# Absolute coverage from two relative signals

In atomic layer deposition, a precursor gas is pulsed over a surface and then purged away before the next reactant enters. A mass sensor can follow the adsorbed molecules, but its signal gives the filled fraction of sites only if one knows what a full surface would weigh. Two routine checks can supply the missing scale. One extends the pulse and records the relative gain; the other stops the gas and records the fraction lost.

The maps below show both checks for a Langmuir model: identical, independent sites at 400 K, with round parameters that belong to no particular material. Each pulse starts on an empty surface.

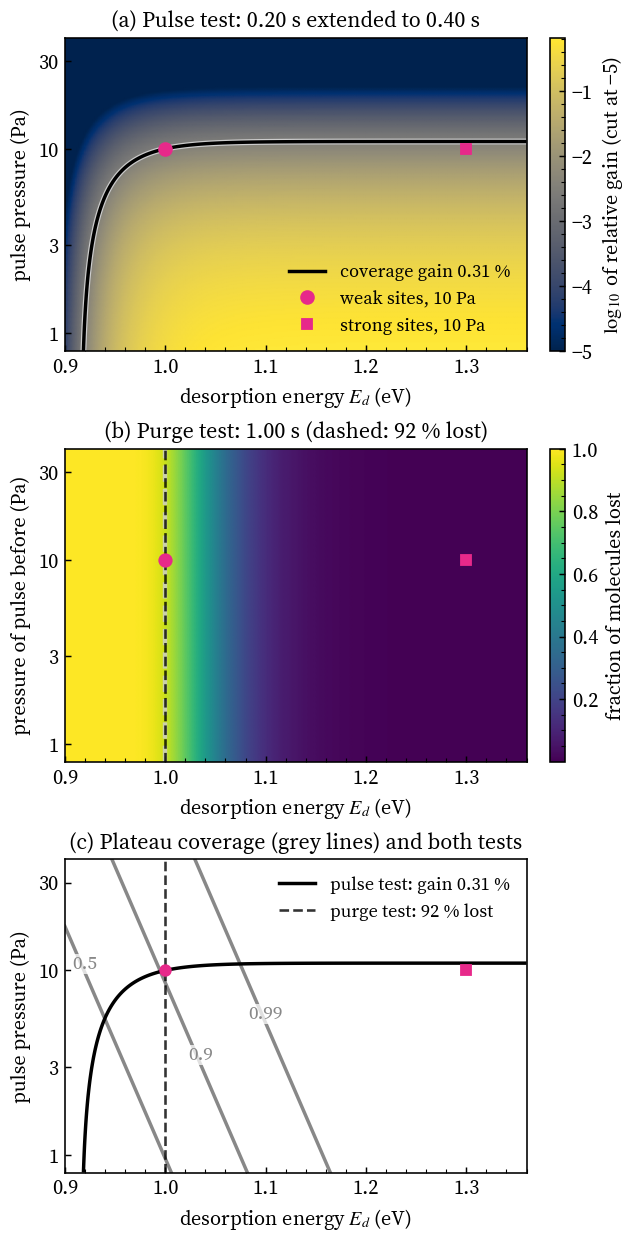

## What each check measures

An empty site fills at a rate $a$, proportional to pressure, and a filled site empties at a rate $k_d$, set by the desorption energy. Coverage approaches its plateau at the combined rate $\lambda=a+k_d$. Doubling a pulse of length $t$ therefore raises the signal by the fraction $e^{-\lambda t}$, whatever the height of the plateau.

That is why the black curve in panel (c) can cross all three grey lines. Every point on it gives the same pulse result, yet the plateau coverage climbs from left to right. On the level stretch, capture supplies nearly all of $\lambda$. Where the curve plunges, desorption supplies most of it.

The purge has no capture term. A fraction $1-e^{-k_dt_g}$ of the molecules leaves in a purge of length $t_g$, regardless of the pressure before it, hence the vertical bands in panel (b). The dashed line fixes $k_d$, but by itself it too crosses a range of coverages.

## What the crossing adds

The plateau coverage is the share of capture in the combined rate:

$$\theta_{\mathrm{eq}}=\frac{a}{\lambda}=1-\frac{k_d}{\lambda}.$$

Along the black curve $\lambda$ is constant and $a$ is proportional to pressure. The curve's height thus becomes a coverage scale: divide the pressure at any point by the pressure of the level stretch on the right. Try it where the curve meets the grey 0.5 line, then at the circle, where the two checks cross.

The same coverage follows from the two percentages, without the map:

$$\lambda=\frac{-\ln 0.0031}{0.20\ \mathrm{s}}=28.9\ \mathrm{s^{-1}},\qquad
k_d=\frac{-\ln 0.08}{1.00\ \mathrm{s}}=2.53\ \mathrm{s^{-1}}.$$

Their ratio, 0.087, is the empty fraction at the plateau. No pressure gauge, capture probability or full-surface signal entered the sum. Nor did the attempt rate of desorption, which is needed to place the dashed line on the energy axis. A different attempt rate would change the energy inferred from the purge, but not the coverage.

This number decides what to adjust. A longer pulse cannot fill the remaining sites, because the surface is already close to its balance between arrival and departure. Higher pressure can, by raising $a$ while leaving $k_d$ alone. It will not protect the molecules during the purge, however: moving the circle upwards in panel (b) leaves its colour unchanged.

The square shows the other case. It lies slightly below the black curve in panel (a), so its pulse gain is a little larger than the circle's. Its purge loss is almost zero, which places its plateau close to full coverage. The surface with the larger remaining gain is the one with the higher plateau.

For a real measurement, a gain of 0.31 % is awkwardly small. Doubling a 0.05 s pulse instead would give

$$e^{-28.9\times0.05}\approx0.24,$$

a 24 % gain carrying the same information about $\lambda$. The purge needs equal care: gas lingering at the surface refills sites, makes $k_d$ look too small and so makes the inferred coverage too high.